# Potential roughness from randomly placed interface dipoles

## Statement

Point dipoles lie at random on a plane, with areal density $N$ and moment $p$ along the plane normal. They are embedded in a uniform dielectric of permittivity $\varepsilon$, with no electrode. At distance $z>0$ from the plane the potential has the standard deviation

$$\sigma(z)=\frac{|p|}{\varepsilon z}\sqrt{\frac{N}{32\pi}},$$

and the mean potential steps across the plane by

$$\Delta=\frac{Np}{\varepsilon}.$$

For two independent species with opposite moments $p_{\rm La}>0$ and $-p_{\rm Al}<0$, balanced so that $N_{\rm La}p_{\rm La}=N_{\rm Al}p_{\rm Al}$, the mean step vanishes and the variances add:

$$\sigma_{\rm tot}(z)=\frac{1}{\varepsilon z}\sqrt{\frac{N_{\rm La}p_{\rm La}^2+N_{\rm Al}p_{\rm Al}^2}{32\pi}}.$$

If the dipoles lie in an oxide half-space of permittivity $\varepsilon_{\rm o}$ above a silicon half-space of permittivity $\varepsilon_{\rm s}$, the formulas for $\sigma$ and $\sigma_{\rm tot}$ hold inside the silicon with $\varepsilon$ replaced by $\bar\varepsilon=(\varepsilon_{\rm o}+\varepsilon_{\rm s})/2$.

## Premises and conventions

1. SI units are used, and every $\varepsilon$ is an absolute permittivity, that is, the relative permittivity times $\varepsilon_0$. The media are linear, isotropic and free of mobile charge.
2. The moment $p$ is that of the embedded charge pair. The polarization which the pair induces in the medium is contained in $\varepsilon$.
3. The coordinate $z$ runs from the dipole plane at $z=0$ towards the channel. A positive $p$ points towards the channel, from the negative to the positive charge.
4. The dipoles of each species form a Poisson process. Their number in a region of area $A$ is Poisson distributed with mean $NA$, numbers in disjoint regions are independent, and for a given number the positions are independent and uniform.
5. The potential $V$ is the part due to the dipoles. It is the limit of the sum over dipoles within a disc of radius $R$ centred on the foot of the field point, as $R\to\infty$.
6. The step $\Delta$ is the mean potential on the channel side minus that on the far side.

## Proof for one species

**Potential of one dipole.** A charge $q$ at height $s$ on the normal axis gives $q/\bigl(4\pi\varepsilon\sqrt{r^2+(z-s)^2}\bigr)$ at lateral distance $r$. A point dipole is the limit of two opposite charges with fixed product of charge and separation, so its potential is $p$ times the derivative of the unit-charge potential with respect to $s$, taken at $s=0$:

$$\varphi(r)=\frac{p\,z}{4\pi\varepsilon\,(r^2+z^2)^{3/2}}.$$

**Moments of a random sum.** Let $n$ dipoles lie in the disc, with $n$ Poisson distributed about $m=N\pi R^2$. Let $a$ and $v$ be the mean and variance of $\varphi$ for one uniformly placed dipole. For fixed $n$ the sum $V_R$ has mean $na$ and variance $nv$. Since $n$ has both mean and variance $m$, the law of total variance gives

$$\langle V_R\rangle=ma,\qquad \operatorname{Var}V_R=mv+ma^2=m\langle\varphi^2\rangle .$$

The uniform density on the disc is $1/(\pi R^2)$, which cancels the area in $m$:

$$\langle V_R\rangle=N\int_0^R\varphi\,2\pi r\,dr,\qquad \operatorname{Var}V_R=N\int_0^R\varphi^2\,2\pi r\,dr .$$

**Mean.** For $z>0$,

$$\langle V_R\rangle=\frac{Npz}{2\varepsilon}\int_0^R\frac{r\,dr}{(r^2+z^2)^{3/2}}
=\frac{Np}{2\varepsilon}\left(1-\frac{z}{\sqrt{R^2+z^2}}\right)\longrightarrow\frac{Np}{2\varepsilon}.$$

Because $\varphi$ is odd in $z$, the limit on the far side is $-Np/(2\varepsilon)$. The difference is $\Delta=Np/\varepsilon$.

**Variance.** Squaring $\varphi$ gives

$$\operatorname{Var}V_R=\frac{Np^2z^2}{8\pi\varepsilon^2}\int_0^R\frac{r\,dr}{(r^2+z^2)^3}
=\frac{Np^2}{32\pi\varepsilon^2z^2}\left[1-\frac{z^4}{(R^2+z^2)^2}\right].$$

The integral was evaluated with the antiderivative $-1/[4(r^2+z^2)^2]$. As $R\to\infty$ the bracket tends to 1, and the square root is the stated $\sigma(z)$.

**Existence of the limit.** For $R'>R$ the difference $V_{R'}-V_R$ comes from the annulus between the two radii, which is independent of the inner disc. Its mean and variance are the differences of the expressions above. Both tend to zero as $R,R'\to\infty$, so the mean square of $V_{R'}-V_R$ does too. The disc sums therefore converge in mean square, and their means and variances converge to those of $V$. $\square$

**Two consequences.** Eliminating $p$ between the two results gives

$$\sigma(z)=\frac{|\Delta|}{z\sqrt{32\pi N}} .$$

At a fixed mean step, a denser set of weaker dipoles thus gives a smoother potential.

The finite-disc formulas show where the two moments originate. Dipoles within $R=3z$ supply 99.0 % of the variance but 68.4 % of the mean.

## Proof for two balanced species

Write $V=V_{\rm La}+V_{\rm Al}$. The means add to

$$\langle V\rangle=\frac{N_{\rm La}p_{\rm La}-N_{\rm Al}p_{\rm Al}}{2\varepsilon}=0 .$$

The same difference enters the step, which also vanishes. Independence makes the covariance of $V_{\rm La}$ and $V_{\rm Al}$ zero, so $\sigma_{\rm tot}^2=\sigma_{\rm La}^2+\sigma_{\rm Al}^2$. The moments enter squared, and their opposite signs do not cancel. Since the mean is zero, $\sigma_{\rm tot}$ is also the rms potential. Inserting the balance condition gives the equivalent form

$$\sigma_{\rm tot}^2=\frac{N_{\rm La}p_{\rm La}\,(p_{\rm La}+p_{\rm Al})}{32\pi\varepsilon^2z^2}.\qquad\square$$

## Proof for silicon below the oxide

Let the silicon occupy $z>t$ and the oxide $z<t$. For a charge $q$ at the origin, take

$$V_{\rm o}=\frac{q}{4\pi\varepsilon_{\rm o}}\left[\frac{1}{\sqrt{r^2+z^2}}+\frac{k}{\sqrt{r^2+(z-2t)^2}}\right],\qquad
V_{\rm s}=\frac{q}{4\pi\bar\varepsilon\sqrt{r^2+z^2}},$$

with $k=(\varepsilon_{\rm o}-\varepsilon_{\rm s})/(\varepsilon_{\rm o}+\varepsilon_{\rm s})$. The image point $z=2t$ lies outside the oxide, so $V_{\rm o}$ has the given charge as its one source there, and $V_{\rm s}$ has no source in the silicon. Both vanish at infinity. At $z=t$ the two square roots are equal, and the boundary conditions become:

- Continuity of the potential: $(1+k)/\varepsilon_{\rm o}=1/\bar\varepsilon$.
- Continuity of the normal displacement: $1-k=\varepsilon_{\rm s}/\bar\varepsilon$.

Both hold by the definitions of $k$ and $\bar\varepsilon$, and the uniqueness theorem of electrostatics makes this the solution.

The form of $V_{\rm s}$ applies to a charge at any height in the oxide, with its distance to the field point in the denominator. Differentiation with respect to that height gives $\varphi$ with $\bar\varepsilon$ in place of $\varepsilon$. The sums over dipoles then proceed as before.

The step across the dipole plane keeps the oxide permittivity, $\Delta=Np/\varepsilon_{\rm o}$. The images form a dipole sheet at $z=2t$, whose mean potential is constant for $z<2t$ and adds no step at $z=0$. $\square$

## Illustration: La and Al dipoles above a silicon channel

Consider a model stack in which the oxides on both sides of the dipole plane share an assumed relative permittivity of 10. The silicon has the compiled static dielectric constant 11.7 at 300 K (Ioffe Institute). The dipole plane lies 1 nm above the silicon surface, and the potential is evaluated 1 nm below that surface, so $z=$ 2 nm.

The moments are written $p=e\ell$, with $e$ the elementary charge. The assumed lengths are $\ell_{\rm La}=$ 0.6 Å and $\ell_{\rm Al}=$ 0.4 Å, and the assumed La dipole density is 10¹⁴ cm$^{-2}$. Balance then fixes

$$N_{\rm Al}=N_{\rm La}\,\frac{\ell_{\rm La}}{\ell_{\rm Al}},$$

which is 1.50 × 10¹⁴ cm$^{-2}$. The mean relative permittivity that governs the potential in the silicon is $\bar\varepsilon/\varepsilon_0=$ 10.85.

| Species | Mean step at the dipole plane (mV) | Standard deviation in the silicon (mV) |
|---|---|---|
| La | +109 | 4.99 |
| Al | −109 | 4.07 |
| Both | 0 | 6.44 |

The last entry is the root of the sum of squares, $\sigma_{\rm tot}=\sqrt{\sigma_{\rm La}^2+\sigma_{\rm Al}^2}$. In this model the two mean steps cancel, while an rms potential of **6.44 mV** remains in the channel. The electron energy $-eV$ accordingly fluctuates with an rms value of 6.44 meV.

All three standard deviations fall to half their surface values at a depth of 1 nm, where the distance to the dipole plane has doubled. They are plotted for La, Al and both species together against depth below the silicon surface, with the dipole plane fixed 1 nm above that surface and the densities, moments and permittivities of the model stack. The curve for both species lies above the other two at every depth, since the variances add.

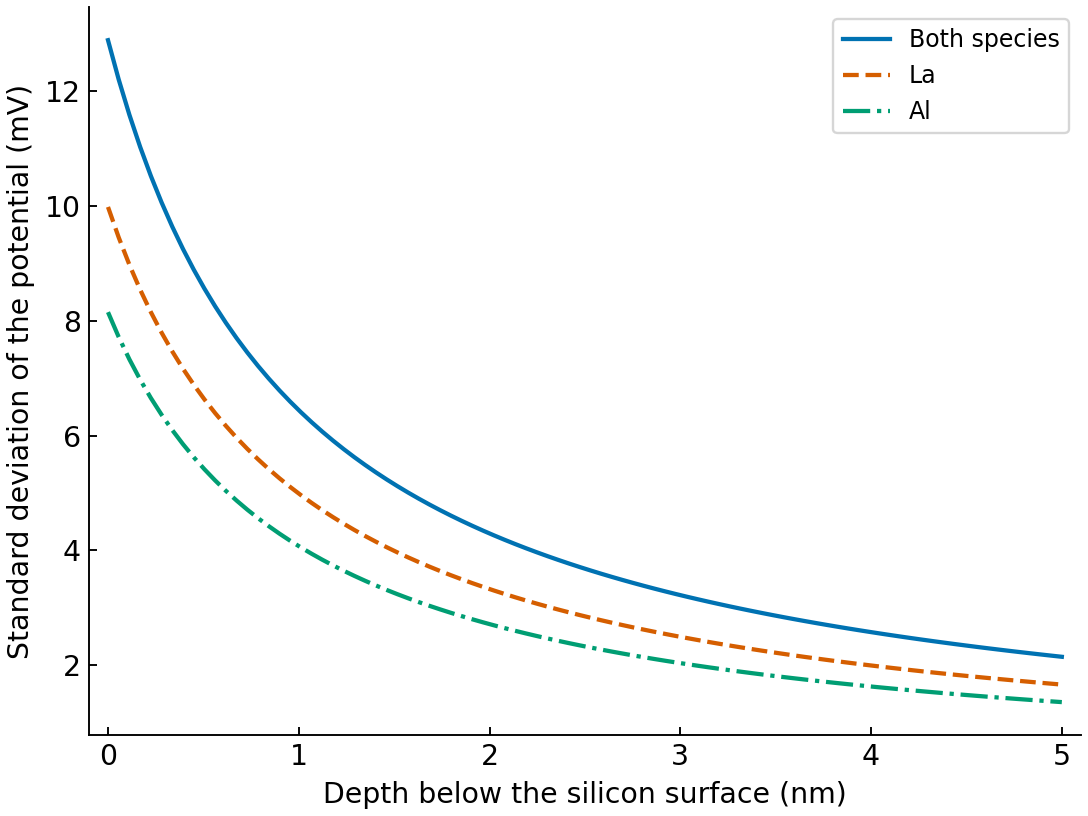

